\section*{Backscatter yield of a film on a substrate in the Everhart model}

An electron beam of energy $E_0$ enters a flat film of thickness $d$ at normal incidence. Below the film lies a substrate thick enough to stop the beam. The backscatter yield $\eta$ is the number of electrons that leave through the top surface, divided by the number that enter. Two layers, each with one scattering strength, form the smallest model in which both materials contribute to $\eta$.

\subsection*{Premises}

The index $j$ is $f$ in the film and $s$ in the substrate.

\begin{enumerate}
\item Along any path, $E^2$ falls at the constant rate $K_j$ per unit length. An electron stops when $E=0$.
\item An electron moves straight inward until one collision turns it through more than a right angle. Smaller deflections are ignored.
\item After the turn it moves in a straight line, without a second turn. The interface itself does not scatter.
\item The probability per unit length of a turn through more than an angle $\theta$ has the Rutherford form $(B_j/E^2)\cot^2(\theta/2)$, with a layer constant $B_j$.
\end{enumerate}

Let $u=E^2/E_0^2$ on the inward path. Then $u=1$ at the surface, and at the interface
\begin{equation}
u_0=1-\frac{K_f d}{E_0^2}.
\label{eq:interface}
\end{equation}
The derivation takes $u_0>1/2$.

\subsection*{Step 1: how many electrons are still moving inward}

At a right angle $\cot^2(\theta/2)=1$, so the inward fraction $n$ decreases by $B_j n\,dx/E^2$ in a depth $dx$. In the same depth $u$ changes by $du=-K_j\,dx/E_0^2$. Hence
\begin{equation}
\frac{dn}{du}=\frac{a_j n}{u},\qquad a_j=\frac{B_j}{K_j}.
\end{equation}
The dimensionless strengths $a_j$ do not depend on $E_0$. From here on, $f$ and $s$ also denote their values in the film and in the substrate. With $n=1$ at the surface and $n$ continuous at the interface,
\begin{equation}
n=u^f\ \ (\mbox{film}),\qquad n=u_0^{f-s}u^s\ \ (\mbox{substrate}).
\label{eq:survival}
\end{equation}
The factor $u_0^{f-s}$ arises because the electrons that reach the substrate have been thinned out by the film, with strength $f$.

\subsection*{Step 2: which turned electrons escape}

Let $q=-\cos\theta$, so that $0<q\le 1$ for a turn through more than a right angle. The way back is longer than the way in by the factor $1/q$. For a turn in the substrate, the loss of $E^2/E_0^2$ on the way back is
\begin{equation}
\frac{(u_0-u)+(1-u_0)}{q}=\frac{1-u}{q}.
\end{equation}
The interface position cancels, and a turn in the film gives the same expression. The electron escapes if this loss is less than the $u$ it still has, which requires $q>(1-u)/u$. Such directions exist only for $u>1/2$.

Since $\cot^2(\theta/2)=(1-q)/(1+q)$, the escaping fraction of the electrons turned at $u$ is
\begin{equation}
\frac{1-(1-u)/u}{1+(1-u)/u}=2u-1.
\label{eq:escape}
\end{equation}

\subsection*{Step 3: the yield}

The number turned between $u$ and $u+du$ is $a_j n\,du/u$. Multiplication by the escaping fraction gives, apart from the constant factor $u_0^{f-s}$ in the substrate, the integrand $a u^{a-1}(2u-1)$. Its antiderivative is
\begin{equation}
G_a(u)=\frac{2a\,u^{a+1}}{a+1}-u^a .
\end{equation}
The film covers $u_0<u<1$, and the part of the substrate from which electrons can escape covers $1/2<u<u_0$. Therefore
\begin{equation}
\eta=G_f(1)-G_f(u_0)+u_0^{f-s}\left[G_s(u_0)-G_s(1/2)\right].
\label{eq:general}
\end{equation}

\subsection*{A case solved in closed form}

Take the layer order of a copper film on silicon, a metal on a semiconductor. The strengths $f=1$ and $s=1/2$ are assumed, so the numbers below belong to this model and are not measured properties of the two materials.

For $f=1$ the film integrand is $2u-1$, and the film part is
\begin{equation}
\eta_f=\int_{u_0}^{1}(2u-1)\,du=u_0-u_0^2 .
\end{equation}
In the substrate $n=\sqrt{u_0u}$, so
\begin{equation}
\eta_s=\frac{\sqrt{u_0}}{2}\int_{1/2}^{u_0}\frac{2u-1}{\sqrt{u}}\,du
=\frac{\sqrt{2u_0}}{3}+\frac{2u_0^2}{3}-u_0 .
\end{equation}
The sum is
\begin{equation}
\eta=\frac{\sqrt{2u_0}-u_0^2}{3}.
\label{eq:closed}
\end{equation}
Its limits are the two single materials. Without a film, $u_0=1$ and $\eta=(\sqrt2-1)/3$, or 0.138. At $u_0=1/2$ the substrate part vanishes and $\eta=1/4$.

\subsection*{Numbers at the working energy}

Let the beam energy be 30 keV and the film thickness 600 nm. The loss constant of the film is assumed to be $K_f=$ 0.3 keV$^2$/nm. Equation (\ref{eq:interface}) gives $u_0=$ 0.800. The constant $K_s$ is not needed separately, since it enters the yield through $s=B_s/K_s$.

Now compare the closed form with the general statement. In equation (\ref{eq:general}) the film difference $G_f(1)-G_f(u_0)$ is 0.1600. The substrate bracket is 0.0540, and its factor $u_0^{f-s}$ is 0.8944. Together they give $\eta=$ 0.2083. Equation (\ref{eq:closed}) gives 0.2083.

Other thicknesses at the same energy follow from the same formulas:

\begin{center}
\begin{tabular}{ccccc}
$d$ (nm) & $u_0$ & $\eta_f$ & $\eta_s$ & $\eta$ \\
\hline
300 & 0.90 & 0.090 & 0.087 & 0.177 \\
600 & 0.80 & 0.160 & 0.048 & 0.208 \\
900 & 0.70 & 0.210 & 0.021 & 0.231 \\
1200 & 0.60 & 0.240 & 0.005 & 0.245
\end{tabular}
\end{center}

\subsection*{Why the yield rises with thickness}

Differentiation of equation (\ref{eq:general}) gives
\begin{equation}
\frac{d\eta}{du_0}=-(f-s)u_0^{f-1}
\left\{2u_0-1-u_0^{-s}\left[G_s(u_0)-G_s(1/2)\right]\right\}.
\label{eq:slope}
\end{equation}
The square bracket is the integral of $s u^{s-1}(2u-1)$ from $1/2$ to $u_0$. Replacing $2u-1$ by its largest value $2u_0-1$ shows that the bracket is less than $(2u_0-1)u_0^s$. The braces are therefore positive for $u_0>1/2$. If $f>s$, a thicker film lowers $u_0$ and raises $\eta$. At $u_0=1/2$ the braces vanish, so the yield reaches its thick-film value with zero slope.

The rise allows a thickness to be found from a yield. For a made-up reading $\eta=$ 0.22, the root of $\sqrt{2u_0}-u_0^2=3\eta$ between $1/2$ and 1 is $u_0=$ 0.753. Equation (\ref{eq:interface}) then gives $d=$ 740 nm.

\subsection*{When the beam no longer senses the substrate}

If $u_0\le1/2$, no electron turned in the substrate escapes, and the yield is $G_f(1)-G_f(1/2)$. Setting $u_0=1/2$ in equation (\ref{eq:interface}) gives the highest beam energy at which this happens:
\begin{equation}
E_*=\sqrt{2K_f d}.
\end{equation}
For the film of 600 nm, $E_*=$ 19.0 keV. At or below this energy the model yield is $1/4$. Above it, $u_0$ increases with $E_0$, and the yield falls towards the value of the bare substrate.

Step 3 adds a film part and a substrate part to give the yield, and all three are plotted here against the beam energy for $d=$ 600 nm, $K_f=$ 0.3 keV$^2$/nm, $f=1$ and $s=1/2$. Up to $E_*$ the whole yield comes from the film. Above $E_*$ the substrate part grows, but the film part falls faster, so the total decreases.

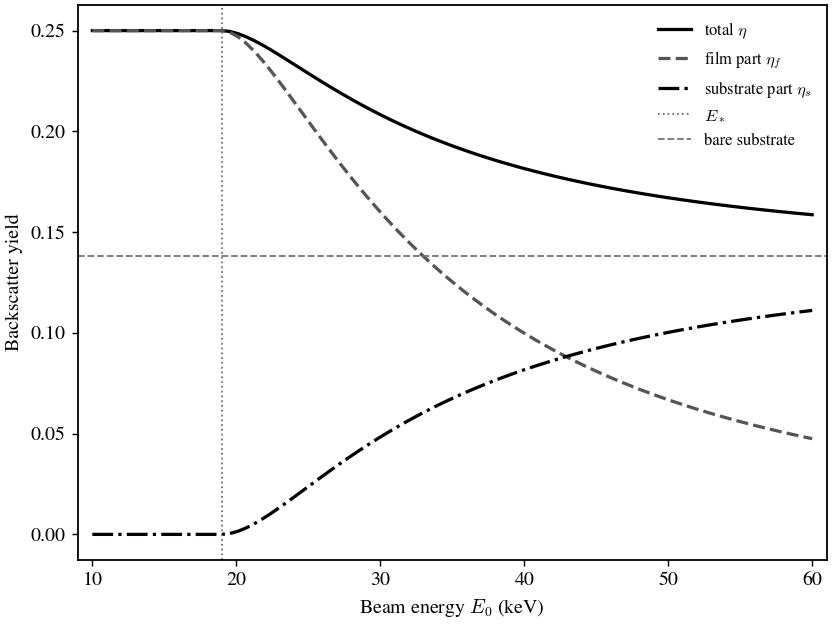

